# Oral examination: two electrons meeting near a nucleus

**Examiner:** Our system is N⁵⁺, two electrons around a fixed point nucleus with $Z=7$, in its lowest singlet state, without relativity. The pair's midpoint stays $R=0.2$ bohr from the nucleus while the separation $r$ grows. Start with panel (a), where repulsion is switched off. Why is the grey dashed line flat?

**Student:** The amplitude depends only on $r_1+r_2$, the sum of the electrons' distances from the nucleus. Along the line to the nucleus, one electron gains exactly the distance the other loses.

**Examiner:** And the orange curve?

**Student:** Perpendicular to that line, both electrons move away from the nucleus, so the amplitude drops. The blue curve averages over all directions. It leaves $r=0$ horizontally, then bends down roughly as $1-kr^2$.

**Examiner:** Find $k$.

**Student:** At $r=0.10$ bohr blue has lost about 0.055, so $k\approx5.5$ bohr⁻².

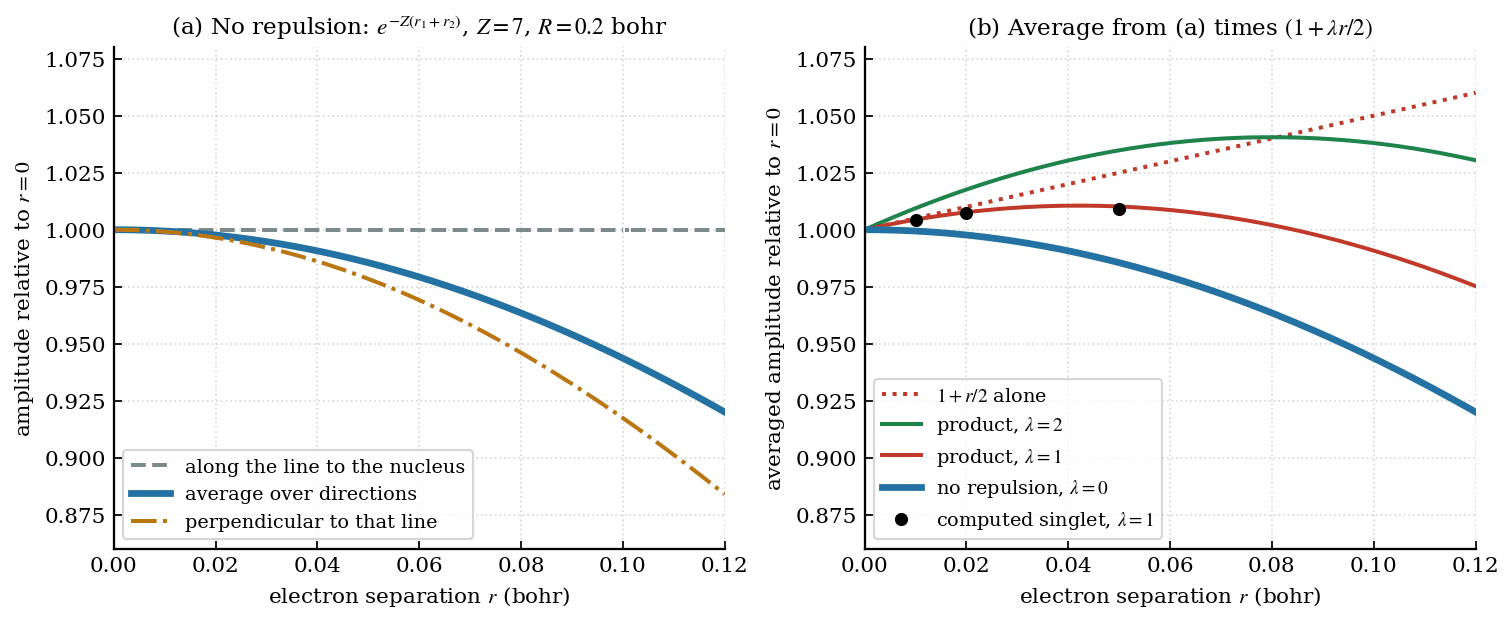

**Examiner:** Panel (b) brings in the repulsion, with strength $\lambda$; nature has $\lambda=1$. What changes at the left edge?

**Student:** The curves now start with a slope, $\lambda/2$. The repulsion diverges as $1/r$, and only a kink in the wavefunction gives a kinetic term that cancels it.

**Examiner:** Compare the solid red and green curves. What does doubling the repulsion do to the maximum?

**Student:** It doubles the initial slope, so the maximum rises twice as far above 1.

**Examiner:** Measure both rises from the line at 1.000.

**Student:** Green rises about four times as far. Its maximum also lies about twice as far out. I had doubled the slope but kept the distance over which it acts.

**Examiner:** Show that with your $k$.

**Student:** For small $r$, the product is about $1+\lambda r/2-kr^2$. Its maximum is at $r=\lambda/(4k)$, with a rise of $\lambda^2/(16k)$: position goes as $\lambda$, height as $\lambda^2$. For $\lambda=1$ that puts the maximum near $1/22\approx0.045$ bohr, close to where solid red peaks.

**Examiner:** So far you have used a product of two factors. What do the black points add?

**Student:** They come from a full calculation of the singlet with $\lambda=1$, in which the pair slope wasn't imposed. They leave the dotted straight line and stay close to solid red, the last one slightly below it. So most of the bending was already there in panel (a), without repulsion. The green curve has no such points here, so the factor of four is a result for the product.

**Examiner:** Last question. Do repelling electrons always have a larger averaged amplitude apart than in contact?

**Student:** Not at this fixed midpoint, according to the product. Follow solid red to where it comes back down through 1. Beyond that separation, the cost of moving away from the nucleus outweighs the gain from avoiding each other.